Appendix. Exposure of a dim scene from single-bit frames

Problem

A model silicon quanta sensor contains a jot that gives one bit per frame. The bit is 1 if the jot has collected at least one photoelectron during the frame, and 0 if it has collected none. A constant dim scene supplies a mean exposure of H = 0.01 electrons per jot per frame. One jot is read in N = 10000 binary frames, each with an integration time of τ = 0.1 ms.

The following premises hold. The number of photoelectrons in a frame follows a Poisson distribution, and different frames are independent. The jot is emptied between frames. There are no dark electrons, and the readout assigns every bit correctly.

(a) Find the expected bit density D, which is the expected fraction of ones, and the expected number of ones in the run.
(b) One run gives K = 108 ones. Find the maximum-likelihood exposure and the corresponding photoelectron rate.
(c) Find the standard error of this exposure, and compare the variance at the set exposure with that of a sensor that counts every electron.
(d) Suppose that the measured bit density itself is taken as the exposure. Find the number of frames at which the resulting systematic shortfall equals the standard deviation of the density.

Conventions: ln is the natural logarithm. Electrons, frames and ones are counted, so H, N and K are pure numbers, and the words beside them name what is counted. A hat marks an estimate from data.

Solution

(a) Expected bit density

The probability of collecting k electrons in one frame is

P(k) = Hᵏ exp(−H) / k!

The bit is 0 only for k = 0, which has the probability P(0) = exp(−H). The probability of a 1 is therefore

D = 1 − exp(−H)   (A1)

For the given exposure,

D = 1 − exp(−0.01) = 0.009950 ones per frame.

The expected number of ones is the sum of this probability over the frames:

N D = 10000 frames × 0.009950 ones per frame = 99.5 ones.

The expected number of collected electrons is N H = 100. The difference of 0.498 electrons consists of second and later electrons in the same frame, which leave the bit at 1.

(b) Maximum-likelihood exposure

A given sequence of N independent bits with K ones has the likelihood

L(H) = [1 − exp(−H)]ᴷ [exp(−H)]ᴺ⁻ᴷ

Its logarithm is

ln L = K ln[1 − exp(−H)] − (N − K) H

and the derivative with respect to H is

d(ln L)/dH = K / [exp(H) − 1] − (N − K)   (A2)

For 0 < K < N the first term falls steadily from +∞ to 0 as H rises from 0 to ∞. The derivative thus passes through zero once, from positive to negative, and the likelihood has a single maximum there. Setting (A2) to zero gives exp(H) = N/(N − K). With the measured density D̂ = K/N, the estimate is

Ĥ = −ln(1 − D̂)   (A3)

For K = 0, ln L = −N H is largest at H = 0, in agreement with (A3). For K = N the likelihood rises with H without reaching a maximum, so a finite estimate requires D̂ < 1.

The measured run gives

D̂ = 108 ones / 10000 frames = 0.01080 ones per frame

Ĥ = −ln(1 − 0.01080) = 0.01086 electrons per jot per frame.

The mean exposure is the photoelectron rate Φ multiplied by the integration time, H = Φτ. Hence

Φ̂ = Ĥ/τ = 0.01086 / (0.1 ms) = 108.6 s⁻¹ per jot.

The set exposure corresponds to Φ = 100 s⁻¹ per jot.

(c) Standard error

A single bit b equals its own square, so its variance is D − D² = D(1 − D). The mean of N independent bits then has the variance

var(D̂) = D(1 − D)/N   (A4)

At the set exposure the standard deviation of D̂ is 9.93 × 10⁻⁴, whereas 1 − D is 0.990. Since the first is less than one hundredth of the second, (A3) is expanded to first order about D:

Ĥ − H ≈ (D̂ − D)/(1 − D)

The variance of this linearised estimate follows from (A4) and (A1):

σ² = D / [N(1 − D)] = [exp(H) − 1]/N   (A5)

At the set exposure, σ = 0.00100 electrons per jot per frame. The run in part (b) lies 8.59 × 10⁻⁴ electrons per jot per frame above the set exposure, which is less than one standard error.

If H is unknown, D̂ replaces D in (A5), and the standard error estimated from the run is

σ̂ = √{K / [N(N − K)]} = 0.00104 electrons per jot per frame.

Division by τ gives a standard error of 10.4 s⁻¹ for the photoelectron rate. The result of the measurement is thus

Ĥ = 0.01086 ± 0.00104 electrons per jot per frame

Φ̂ = 109 ± 10 s⁻¹ per jot.

A sensor that counts every electron estimates H by the mean of N Poisson counts. Each count has the variance H, so this mean has the variance H/N. The ratio of the single-bit variance (A5) to this value is

[exp(H) − 1]/H = 1.005

At the set exposure, the single-bit readout therefore raises the variance by 0.50 per cent.

(d) Shortfall of the uncorrected density

The expected value of D̂ is D. Taken as an exposure, it falls short of H by

H − D = H − 1 + exp(−H) = 4.98 × 10⁻⁵ electrons per jot per frame.

This shortfall does not depend on N, while the standard deviation from (A4) falls as 1/√N. They are equal when

H − D = √[D(1 − D)/N*]

which gives

N* = D(1 − D)/(H − D)² = 3.97 × 10⁶ frames.

The corresponding total integration time is N*τ = 397 s, compared with Nτ = 1.00 s for the given run. In the given run the shortfall is 0.050 times the standard deviation of D̂, so the random scatter dominates. Beyond N* frames the shortfall is the larger of the two, and further averaging of the uncorrected density does not remove it. The logarithm in (A3) does, because it inverts (A1): as N grows, D̂ tends to D and Ĥ tends to H.

The standard deviation of the uncorrected density is compared with its systematic shortfall H − D as the number of frames varies, at a fixed exposure of H = 0.01 electrons per jot per frame. The standard deviation falls with N and meets the constant shortfall at N* = 3.97 × 10⁶ frames, whereas the given run of 10000 frames lies well inside the range where random scatter dominates.

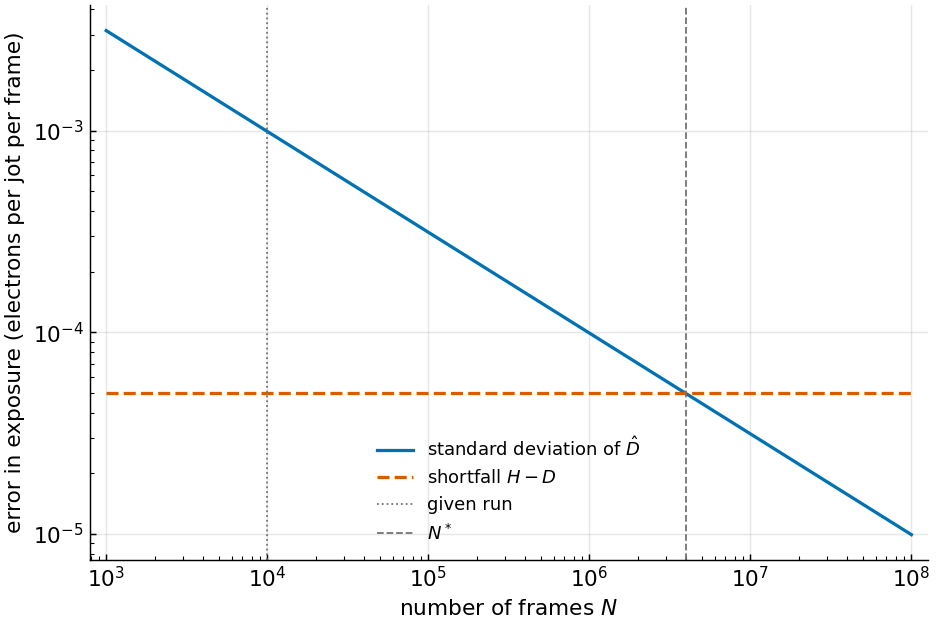

Answers

(a) D = 0.009950 ones per frame, with 99.5 ones expected in the run.
(b) Ĥ = 0.01086 electrons per jot per frame, and Φ̂ = 108.6 s⁻¹ per jot.
(c) σ̂ = 0.00104 electrons per jot per frame from the run; at the set exposure the variance is 1.005 times that of full electron counting.
(d) N* = 3.97 × 10⁶ frames.